The 9j symbol: recoupling four angular momenta

Conventions

Four angular momenta j₁, j₂, j₃, j₄, integer or half-integer, belong to four distinct subsystems, so operators of different subsystems commute. Angular momenta are in units of ħ, and [x] = 2x + 1. A semicolon separates the rows of a 3j, 6j or 9j symbol.

Pairs are coupled with Clebsch–Gordan coefficients in the Condon–Shortley convention. These are real, the coupled states are orthonormal, and the ladder operators have non-negative matrix elements. The 3j symbol is defined by

⟨a p b q|c r⟩ = (−1)^(a−b+r) √[c] (a b c; p q −r).   (1)

We use its standard properties. It vanishes unless its projections add to zero and (a, b, c) is a triad, meaning that |a − b| ≤ c ≤ a + b and a + b + c is an integer. Reversing all three projections, or swapping two columns, multiplies it by (−1)^(a+b+c).

Problem 1. Two bases for one space

Couple the four angular momenta to a total J with projection M, first through the pairs (12) and (34), then through (13) and (24). Find the overlap of the resulting states.

Solution. Label the first scheme by α = (J₁₂, J₃₄) and the second by β = (J₁₃, J₂₄):

|α; JM⟩ = |((j₁ j₂)J₁₂, (j₃ j₄)J₃₄) JM⟩,
|β; JM⟩ = |((j₁ j₃)J₁₃, (j₂ j₄)J₂₄) JM⟩.

Each state takes three couplings, so its expansion in the product states |m₁ m₂ m₃ m₄⟩ contains three Clebsch–Gordan coefficients per term. The product states are orthonormal, and the overlap U(α, β) = ⟨α; JM|β; JM⟩ is

U(α, β) = Σ ⟨j₁ m₁ j₂ m₂|J₁₂ M₁₂⟩ ⟨j₃ m₃ j₄ m₄|J₃₄ M₃₄⟩ ⟨J₁₂ M₁₂ J₃₄ M₃₄|J M⟩
× ⟨j₁ m₁ j₃ m₃|J₁₃ M₁₃⟩ ⟨j₂ m₂ j₄ m₄|J₂₄ M₂₄⟩ ⟨J₁₃ M₁₃ J₂₄ M₂₄|J M⟩.   (2)

The sum runs over all projections except M. Every factor is real, so U is real. At fixed J and M it connects two orthonormal bases of the same subspace, and is therefore an orthogonal matrix:

|β; JM⟩ = Σ_α U(α, β) |α; JM⟩,   U Uᵀ = 1.   (3)

Problem 2. Independence of M

Show that the change of basis conserves J and M, and that U does not depend on M.

Solution. Both bases consist of eigenstates of the Hermitian operators Ĵ² and Ĵz of the total angular momentum. States that differ in J or M are therefore orthogonal.

For −J ≤ M < J, the raising operator Ĵ₊ takes M to M + 1 with the factor N = √((J − M)(J + M + 1)) in either basis. Its adjoint Ĵ₋ takes M + 1 to M with the same factor. Letting Ĵ₊ act first to the right and then to the left gives

N ⟨α; J, M+1|β; J, M+1⟩ = ⟨α; J, M+1|Ĵ₊|β; JM⟩ = N ⟨α; JM|β; JM⟩.

Since N > 0, all 2J + 1 values of M give the same overlap.

Problem 3. The 9j symbol

Arrange the nine angular momenta in a 3 × 3 array and give each a projection. Define the 9j symbol as the product of the 3j symbols of the three rows and three columns, summed over all nine projections:

{j₁ j₂ J₁₂; j₃ j₄ J₃₄; J₁₃ J₂₄ J}
= Σ (j₁ j₂ J₁₂; m₁ m₂ n₁₂) (j₃ j₄ J₃₄; m₃ m₄ n₃₄) (J₁₃ J₂₄ J; n₁₃ n₂₄ M)
× (j₁ j₃ J₁₃; m₁ m₃ n₁₃) (j₂ j₄ J₂₄; m₂ m₄ n₂₄) (J₁₂ J₃₄ J; n₁₂ n₃₄ M).   (4)

Express U through this symbol.

Solution. By Problem 2 we may sum (2) over M and divide by [J]. Insert (1) six times. The two factors √[J] cancel the divisor and leave √([J₁₂][J₃₄][J₁₃][J₂₄]). With M₁₂ + M₃₄ = M₁₃ + M₂₄ = M, the six exponents of −1 add to

2j₁ − 2j₄ + J₁₂ − J₃₄ + J₁₃ − J₂₄ + 4M.

Set n₁₂ = −M₁₂, and likewise for the other pairs. Four of the 3j symbols now match (4). The two that contain J match after their projections are reversed, which adds (J₁₂ + J₃₄ + J) + (J₁₃ + J₂₄ + J) to the exponent. The total is

φ = 2j₁ − 2j₄ + 2J₁₂ + 2J₁₃ + 2J + 4M.

Triads have integer sums. Modulo 2 we may thus replace 2J₁₂ by 2j₁ + 2j₂, 2J₁₃ by 2j₁ + 2j₃, and 2J by 2(j₁ + j₂ + j₃ + j₄). This turns φ into 8j₁ + 4j₂ + 4j₃ + 4M, which is even. No sign remains:

⟨((j₁ j₂)J₁₂, (j₃ j₄)J₃₄) JM | ((j₁ j₃)J₁₃, (j₂ j₄)J₂₄) JM⟩
= √([J₁₂][J₃₄][J₁₃][J₂₄]) {j₁ j₂ J₁₂; j₃ j₄ J₃₄; J₁₃ J₂₄ J}.   (5)

Problem 4. Selection rules

Find conditions that a nonzero coefficient (5) must meet. Are they sufficient?

Solution. Each term of (4) contains a 3j symbol for every row and every column. The coefficient is therefore zero unless all three rows and all three columns are triangles with integer sum.

Now swap two rows of the array. The row factors in (4) change places, while each column factor has two of its own columns swapped. The 9j symbol is multiplied by (−1)^σ, where σ is the sum of all nine entries. A symbol with two equal rows and odd σ must then vanish. An example is {1 1 1; 1 1 1; 1 1 1}, which has six valid triads and σ = 9. The conditions are necessary but not sufficient.

Problem 5. A single sum for computation

The 6j symbol is defined by the recoupling of three angular momenta:

⟨(a b)e, c; J|a, (b c)f; J⟩ = (−1)^(a+b+c+J) √([e][f]) {a b e; c J f}.

Reversing the order of a coupled pair (a b)e gives the factor (−1)^(a+b−e). Use these two rules to reduce (4) to one sum.

Solution. Let x be the combined angular momentum of subsystems 2, 3 and 4. Pass from α to β through the states |j₁, (j₂ J₃₄)x; J⟩ and |j₁, (j₃ J₂₄)x; J⟩. The middle step rearranges 2, 3 and 4 and conserves x. It takes two reversals, of (j₂ J₃₄) and of (j₂ j₄), and one recoupling. The three overlaps are

(−1)^(j₁+j₂+J₃₄+J) √([J₁₂][x]) {j₁ j₂ J₁₂; J₃₄ J x},
(−1)^(3j₂+j₃+2j₄+J₃₄−J₂₄) √([J₃₄][J₂₄]) {j₃ j₄ J₃₄; j₂ x J₂₄},
(−1)^(j₁+j₃+J₂₄+J) √([J₁₃][x]) {j₁ j₃ J₁₃; J₂₄ J x}.

The exponents add to 2(j₁ + J) + 4j₂ + 2(j₃ + j₄ + J₃₄). The last two terms are even, and the first has the parity of 2x because (j₁, x, J) is a triad. Multiply the overlaps, sum over x and compare with (5):

{j₁ j₂ J₁₂; j₃ j₄ J₃₄; J₁₃ J₂₄ J}
= Σₓ (−1)^(2x) [x] {j₁ j₂ J₁₂; J₃₄ J x} {j₃ j₄ J₃₄; j₂ x J₂₄} {j₁ j₃ J₁₃; J₂₄ J x}.   (6)

Here x runs from |j₁ − J| to j₁ + J in unit steps.

Problem 6. The singlets of a Ni²⁺ tetramer

Model four Ni²⁺ ions as spins S = 1 at the corners of a rectangle. Assume isotropic exchange along the sides and no other interaction:

H = A (S₁·S₂ + S₃·S₄) + B (S₁·S₃ + S₂·S₄).

Positive A and B favour antiparallel spins. Find the matrix of H at fixed total spin J, and write it out for J = 0.

Solution. Squaring S₁ + S₂ gives S₁·S₂ = J₁₂(J₁₂ + 1)/2 − 2. The operator multiplying A is thus a diagonal matrix D in the α basis, with entries

d = (J₁₂(J₁₂ + 1) + J₃₄(J₃₄ + 1))/2 − 4.

The operator multiplying B has the same matrix D in the β basis, provided the labels are listed in the same order. Transforming it with (3) gives

H = A D + B U D Uᵀ.   (7)

Each pair spin is 0, 1 or 2. The triangle rule then splits the 3⁴ states into blocks of size 3, 6, 6, 3 and 1 for J = 0, 1, 2, 3 and 4. By Problem 2, each block is the same for all 2J + 1 values of M.

For J = 0 the triads require J₁₂ = J₃₄ = e, J₁₃ = J₂₄ = f and x = 1. With the standard value {1 1 e; e 0 1} = (−1)^e/√(3[e]), equations (5) and (6) become

U(e, f) = (−1)^(e+f) √([e][f]) {1 1 e; 1 1 f}.

This 6j symbol is symmetric in e and f. Its values for (e, f) = (0,0), (0,1), (0,2), (1,1), (1,2), (2,2) are 1/3, −1/3, 1/3, 1/6, 1/6, 1/30. With rows and columns in the order 0, 1, 2, the matrix U is

( 1/3,   √3/3,   √5/3 )
( √3/3,   1/2,   −√15/6 )
( √5/3,   −√15/6,   1/6 ).

The singlet block of H follows from (7) with D = diag(−4, −2, 2), for which U D Uᵀ is

( 0,   −4/√3,   0 )
( −4/√3,   −1,   −√15/3 )
( 0,   −√15/3,   −3 ).

The singlet energies E obey

E³ + 4(A + B)E² − 4(A² − 5AB + B²)E − 16(A + B)(A − B)² = 0.   (8)

For A = B the roots are given by E/A = 0, −2 and −6. As a check, H then equals A (S₁ + S₄)·(S₂ + S₃). In a singlet both diagonal pairs have the same spin k = 0, 1 or 2, so E = −A k(k + 1), which gives the same three values.

Problem 7. Spin gap and pair correlations

Take the assumed model parameters A = 2 meV and B = 1 meV. Find the gap between the lowest singlet and the lowest triplet of the model tetramer. In the lowest singlet, find the probabilities that ions 1 and 2, and that ions 1 and 3, have pair spin zero.

Solution. Equation (8) gives singlets at -9.29, -4.00 and 1.29 meV.

For J = 1, order the pair labels as (0,1), (1,0), (1,1), (1,2), (2,1), (2,2), so that D = diag(−3, −3, −2, 0, 0, 2). Equations (5) and (6), with x = 0, 1, 2, give U as

( 0.333, -0.333, 0.289, 0.373, -0.373, 0.645 )
( -0.333, 0.333, 0.289, -0.373, 0.373, 0.645 )
( 0.289, 0.289, 0, 0.645, 0.645, 0 )
( 0.373, -0.373, 0.645, -0.333, 0.333, -0.289 )
( -0.373, 0.373, 0.645, 0.333, -0.333, -0.289 )
( 0.645, 0.645, 0, -0.289, -0.289, 0 ).

The four zeros are those of Problem 4: two equal rows and odd σ. Diagonalising (7) gives triplets at -7.70, -5.24, -4.70, -1.30, -0.76 and 1.70 meV. The singlet–triplet gap of the model is 1.59 meV. Diagonalising H directly in the 3⁴ product states confirms that the lowest singlet is the ground state and the lowest triplet is the first excited level.

The normalised ground-state eigenvector in the α basis, for e = 0, 1, 2, is

c = (0.871, 0.487, 0.061).

By (3), the same state in the β basis, for f = 0, 1, 2, is

Uᵀc = (0.617, 0.707, 0.345).

The squares of the first components are the required probabilities. Ions 1 and 2, joined by the stronger exchange A, have pair spin zero with probability 0.759. Ions 1 and 3, joined by B, have pair spin zero with probability 0.381.

The two probabilities are compared in the figure as B varies at fixed A = 2 meV: they cross at B = A, where the pairs (12) and (13) exchange roles. For B ≪ A the lowest singlet approaches the α state with e = 0, so ions 1 and 2 have pair spin zero almost with certainty. The probability for ions 1 and 3 then tends not to zero but to U(0, 0)² = 0.111, the squared overlap of the two coupling schemes given by (5).

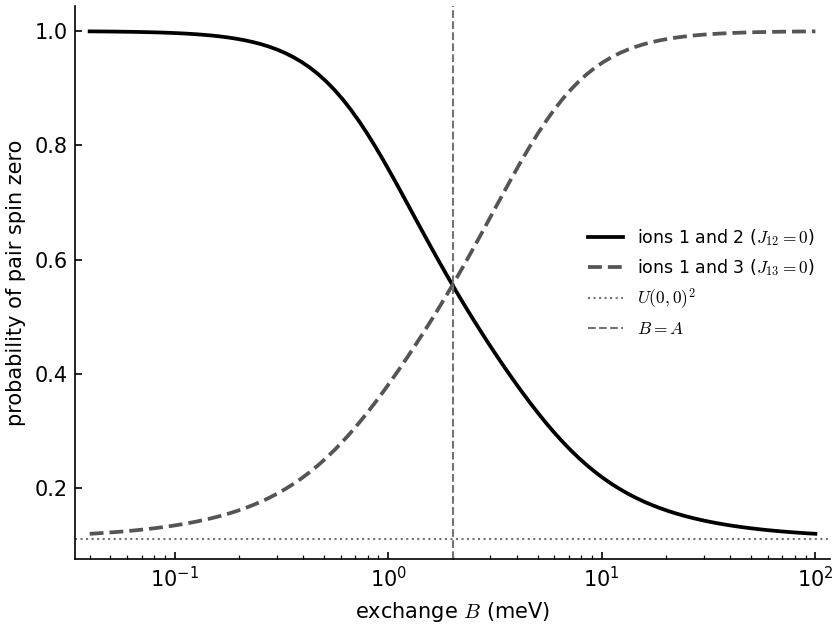

